Suppose you need a cheap method for a half-filled Hubbard ring of six sites, with hopping $t = 0.51$ eV and on-site repulsion $U$. First decide what you need: an energy good to 0.1 eV, or a trustworthy state. An error plot that includes the first excited level can serve both purposes.

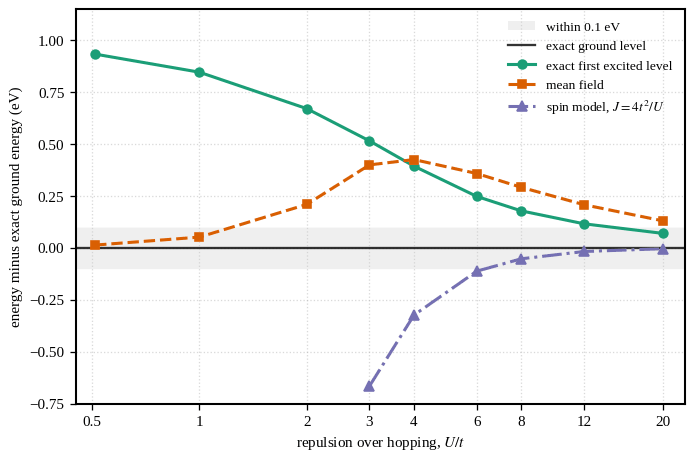

**For the energy, use the grey band.** Orange squares inside it permit unrestricted mean field. For the spin model, take the first violet triangle inside the band as your lowest tested $U/t$. Where neither marker is inside, diagonalise exactly.

**For the state, compare squares with circles.** Mean field is variational, so its energy error $\delta$ and the exact gap $\Delta$ (at equal spin numbers) limit the weight outside the ground state:

$$w \le \delta/\Delta$$

At $U/t = 1$, this gives about $0.05/0.85 \approx 6\%$. Once the orange line crosses the teal one, the bound guarantees nothing.

**Then check whether a larger $U$ would help.** On the right, the squares fall towards the band yet stay above the circles. Both heights become proportional to the exchange $J = 4t^2/U$, so their ratio levels off near 2. Raising $U$ further can therefore meet the energy tolerance, but it can't restore the guarantee on the state.

The calculation behind this needed 7.5 s on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs, which can slow a run.
